# Speckle relaxation rate of a linearly growing surface

## Statement

Let a surface grow under a linear law with surface-tension coefficient $\nu>0$ (length²/time) and surface-diffusion coefficient $\kappa>0$ (length⁴/time). Let $q$ be the magnitude of the in-plane wave-vector transfer $\mathbf q\neq 0$, and let $t\ge 0$ be the lag between two intensity readings. In the stationary state, and to leading order in the roughness, the normalised intensity correlation of the diffuse speckle is

$$
g_2(q,t)=1+C\,e^{-2\Gamma(q)t},\qquad \Gamma(q)=\nu q^2+\kappa q^4 ,
$$

where $C$ is the optical contrast. The height mode relaxes at the rate $\Gamma$, and $g_2-1$ decays at the rate $2\Gamma$. The rate crosses from $q^2$ to $q^4$ scaling at

$$
q_\times=\sqrt{\nu/\kappa},\qquad \Gamma(q_\times)=\frac{2\nu^2}{\kappa}.
$$

## Premises and conventions

1. **Growth law.** The height $h(\mathbf r,t)$ over a square of side $L$ with periodic boundaries obeys
$$
\partial_t h=v+\nu\nabla^2h-\kappa\nabla^4h+\eta ,
$$
with constant mean growth velocity $v$. The noise $\eta$ is real, Gaussian and of zero mean, with
$$
\langle\eta(\mathbf r,t)\,\eta(\mathbf r',t')\rangle=2D\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t').
$$

2. **Stationarity.** The law has acted long enough for the observed modes to have lost their initial values. Angle brackets denote averages over the noise in this state.

3. **Scattering.** The top surface alone scatters into the observed directions, with amplitude
$$
F(\mathbf q,t)=B\int d^2r\,e^{-iq_zh(\mathbf r,t)}e^{-i\mathbf q\cdot\mathbf r}.
$$
Here $q_z$ is the wave-vector transfer along the surface normal, and $B$ does not depend on time.

4. **Weak roughness.** With $\sigma$ the rms roughness, $q_z\sigma\ll1$, and the leading order in $q_z\sigma$ is kept.

5. **Detection.** A pixel adds the intensities of modes $\mathbf q_j$ with weights $w_j\ge0$. No two of these wave vectors are equal or opposite, and their spread is small enough for all of them to share the rate $\Gamma(q)$. Each reading is instantaneous and free of background.

Fourier modes are defined by

$$
u_{\mathbf q}(t)=\frac1L\int d^2r\,u(\mathbf r,t)\,e^{-i\mathbf q\cdot\mathbf r},\qquad u=h-H(t),
$$

where $H(t)$ is the spatial mean of $h$ and the components of $\mathbf q$ are integer multiples of $2\pi/L$. The noise modes $\eta_{\mathbf q}$ are defined in the same way.

## Proof

### Step 1: each height mode relaxes independently

On a plane wave, $\nabla^2$ gives $-q^2$ and $\nabla^4$ gives $q^4$. The spatially uniform terms $v$ and $H$ have no component at $\mathbf q\ne0$. The growth law therefore becomes

$$
\frac{du_{\mathbf q}}{dt}=-\Gamma(q)\,u_{\mathbf q}+\eta_{\mathbf q},\qquad \Gamma(q)=\nu q^2+\kappa q^4 .
$$

Inserting the noise correlation into the definition of the modes gives

$$
\langle\eta_{\mathbf q}(t)\eta^*_{\mathbf q'}(t')\rangle=2D\,\delta_{\mathbf q,\mathbf q'}\,\delta(t-t'),\qquad
\langle\eta_{\mathbf q}(t)\eta_{\mathbf q'}(t')\rangle=2D\,\delta_{\mathbf q,-\mathbf q'}\,\delta(t-t').
$$

The second average vanishes for $\mathbf q'=\mathbf q\neq0$, because $e^{-2i\mathbf q\cdot\mathbf r}$ integrates to zero over the periodic square.

### Step 2: stationary height correlation

Since $\Gamma>0$, the initial value is forgotten and the stationary solution is

$$
u_{\mathbf q}(t)=\int_0^\infty da\,e^{-\Gamma a}\,\eta_{\mathbf q}(t-a).
$$

In the product $u_{\mathbf q}(t)u^*_{\mathbf q}(0)$ the delta function pairs the age $a$ at time zero with the age $t+a$ at time $t$. Hence

$$
\langle u_{\mathbf q}(t)u^*_{\mathbf q}(0)\rangle
=2D\int_0^\infty da\,e^{-\Gamma(t+a)}e^{-\Gamma a}
=S\,e^{-\Gamma t},\qquad S=\frac{D}{\Gamma}.
$$

The noise strength sets the mode variance $S$ and leaves the relaxation rate unchanged.

### Step 3: from height to intensity

Write $h=H+u$ and expand the phase factor to first order in $u$:

$$
F=B\,e^{-iq_zH(t)}\int d^2r\,\left[1-iq_zu(\mathbf r,t)\right]e^{-i\mathbf q\cdot\mathbf r}.
$$

The first term integrates to zero at $\mathbf q\ne0$. The second gives

$$
F=-iq_zBL\,e^{-iq_zH(t)}\,u_{\mathbf q}(t).
$$

The rising mean height enters through a phase factor of unit modulus. It cancels in the intensity

$$
I_{\mathbf q}(t)=|F|^2=K\,|u_{\mathbf q}(t)|^2,\qquad K=q_z^2|B|^2L^2 .
$$

### Step 4: intensity correlation of one mode

Integrating the mode equation from time zero to $t$ gives

$$
u_{\mathbf q}(t)=e^{-\Gamma t}u_{\mathbf q}(0)+\xi,\qquad
\xi=\int_0^t ds\,e^{-\Gamma(t-s)}\eta_{\mathbf q}(s).
$$

The term $\xi$ contains noise later than time zero, whereas $u_{\mathbf q}(0)$ contains earlier noise. White Gaussian noise is independent on disjoint time intervals, so $\xi$ and $u_{\mathbf q}(0)$ are independent. Moreover $\langle\xi\rangle=0$ and

$$
\langle|\xi|^2\rangle=2D\int_0^t ds\,e^{-2\Gamma(t-s)}=S\left(1-e^{-2\Gamma t}\right).
$$

The fourth moment of $u_{\mathbf q}(0)$ is needed next. By Step 1, $\langle u_{\mathbf q}^2\rangle=0$, so the real part $x$ and the imaginary part $y$ are uncorrelated and have equal variance $S/2$. Being jointly Gaussian, they are independent. With $\langle x^4\rangle=\langle y^4\rangle=3S^2/4$,

$$
\langle|u_{\mathbf q}|^4\rangle=\langle x^4\rangle+\langle y^4\rangle+2\langle x^2\rangle\langle y^2\rangle
=\frac{3S^2}{4}+\frac{3S^2}{4}+\frac{S^2}{2}=2S^2 .
$$

In $\langle|u_{\mathbf q}(0)|^2|u_{\mathbf q}(t)|^2\rangle$ the terms linear in $\xi$ or $\xi^*$ vanish, because $\xi$ is independent of $u_{\mathbf q}(0)$ and has zero mean. What remains is

$$
\langle|u_{\mathbf q}(0)|^2|u_{\mathbf q}(t)|^2\rangle
=e^{-2\Gamma t}\,2S^2+S\cdot S\left(1-e^{-2\Gamma t}\right)
=S^2\left(1+e^{-2\Gamma t}\right).
$$

Division by $S^2$ gives $1+e^{-2\Gamma t}$ for a single mode. The factor 2 in the exponent arises because the intensity correlation contains the squared modulus of the height correlation.

### Step 5: the optical contrast

The pixel signal is $J(t)=\sum_jw_jI_j(t)$. Set $a_j=w_j\langle I_j\rangle$. By Step 1, modes whose wave vectors are neither equal nor opposite are uncorrelated, with and without complex conjugation. As Gaussian variables they are independent. Pairs $j\ne k$ thus contribute $a_ja_k$, and equal indices contribute $a_j^2(1+e^{-2\Gamma t})$:

$$
\langle J(0)J(t)\rangle=\Big(\sum_ja_j\Big)^2+e^{-2\Gamma t}\sum_ja_j^2 .
$$

Dividing by $\langle J\rangle^2=(\sum_ja_j)^2$ yields

$$
g_2(q,t)=\frac{\langle J(0)J(t)\rangle}{\langle J\rangle^2}=1+C\,e^{-2\Gamma(q)t},\qquad
C=\frac{\sum_ja_j^2}{\left(\sum_ja_j\right)^2}.
$$

For $M$ modes of equal weight and mean intensity, $C=1/M$. This proves the first part of the statement.

### Step 6: the crossover

The two contributions to $\Gamma$ are equal when $\nu q^2=\kappa q^4$. The positive solution is $q_\times=\sqrt{\nu/\kappa}$. Each contribution then equals $\nu^2/\kappa$, so $\Gamma(q_\times)=2\nu^2/\kappa$.

The local scaling exponent is

$$
n(q)=\frac{d\ln\Gamma}{d\ln q}
=\frac{2\nu q^2+4\kappa q^4}{\nu q^2+\kappa q^4}
=2+\frac{2q^2}{q^2+q_\times^2}.
$$

It tends to 2 for $q/q_\times\to0$, equals 3 at $q_\times$, and tends to 4 for $q/q_\times\to\infty$. The crossover is therefore continuous, and $q_\times$ is the point where the two limiting power laws intersect. $\blacksquare$

### Consequence: both coefficients from two rates

Since $\Gamma/q^2=\nu+\kappa q^2$ is linear in $q^2$, rates $\Gamma_1$ and $\Gamma_2$ at two different wave numbers $q_1$ and $q_2$ determine

$$
\kappa=\frac{\Gamma_2/q_2^2-\Gamma_1/q_1^2}{q_2^2-q_1^2},\qquad
\nu=\frac{\Gamma_1}{q_1^2}-\kappa q_1^2 .
$$

## Numerical illustration: a model amorphous WSi₂ film

Consider a model of an amorphous WSi₂ film growing under the premises above. The assumed coefficients are $\nu=$ 0.2 nm²/s and $\kappa=$ 5 nm⁴/s. The assumed rms roughness is 0.2 nm, and the chosen normal wave-vector transfer is $q_z=$ 0.5 nm⁻¹. The expansion parameter is then $q_z\sigma=$ 0.100, which is below 1/5. The pixel is assumed to collect 5 modes of equal weight and mean intensity, so $C=$ 0.200.

The crossover lies at

$$
q_\times=\sqrt{\nu/\kappa},
$$

which evaluates to 0.200 nm⁻¹, or a lateral wavelength $2\pi/q_\times$ of 31.4 nm. The table gives the rates at this wave number, at half of it and at twice it. The decay time of $g_2-1$ is $1/(2\Gamma)$.

| $q$ (nm⁻¹) | $\Gamma$ (s⁻¹) | $1/(2\Gamma)$ (s) | exponent $n(q)$ |
|---|---|---|---|
| 0.100 | 0.00250 | 200 | 2.40 |
| 0.200 | 0.0160 | 31.2 | 3 |
| 0.400 | 0.160 | 3.12 | 3.60 |

At $q_\times$ and a lag of 20 s, the correlation is $g_2=$ 1.105. These values belong to the model with its assumed coefficients.

How gradually does the relaxation rate pass from $q^2$ to $q^4$ scaling? The plot shows $\Gamma(q)$ and its two contributions on logarithmic axes, with $\nu=$ 0.2 nm²/s and $\kappa=$ 5 nm⁴/s held fixed. The full rate follows $\nu q^2$ well below $q_\times$ and $\kappa q^4$ well above it, and bends smoothly between them, passing at $q_\times$ through twice the value at which the two lines intersect.

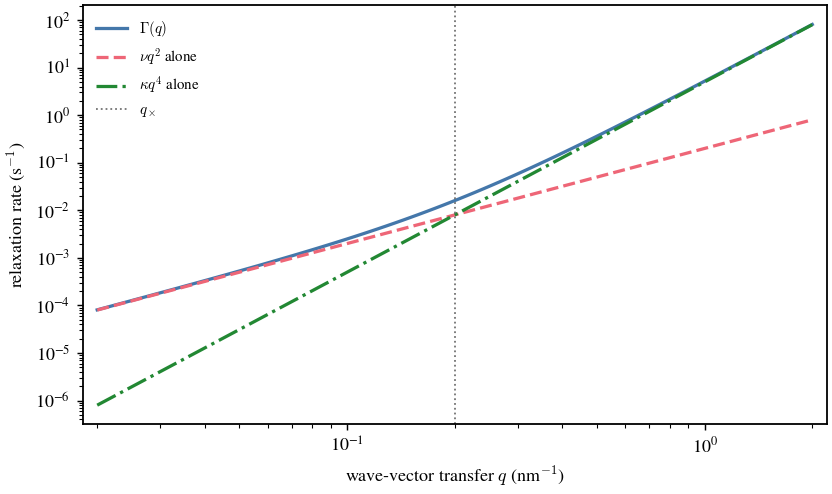

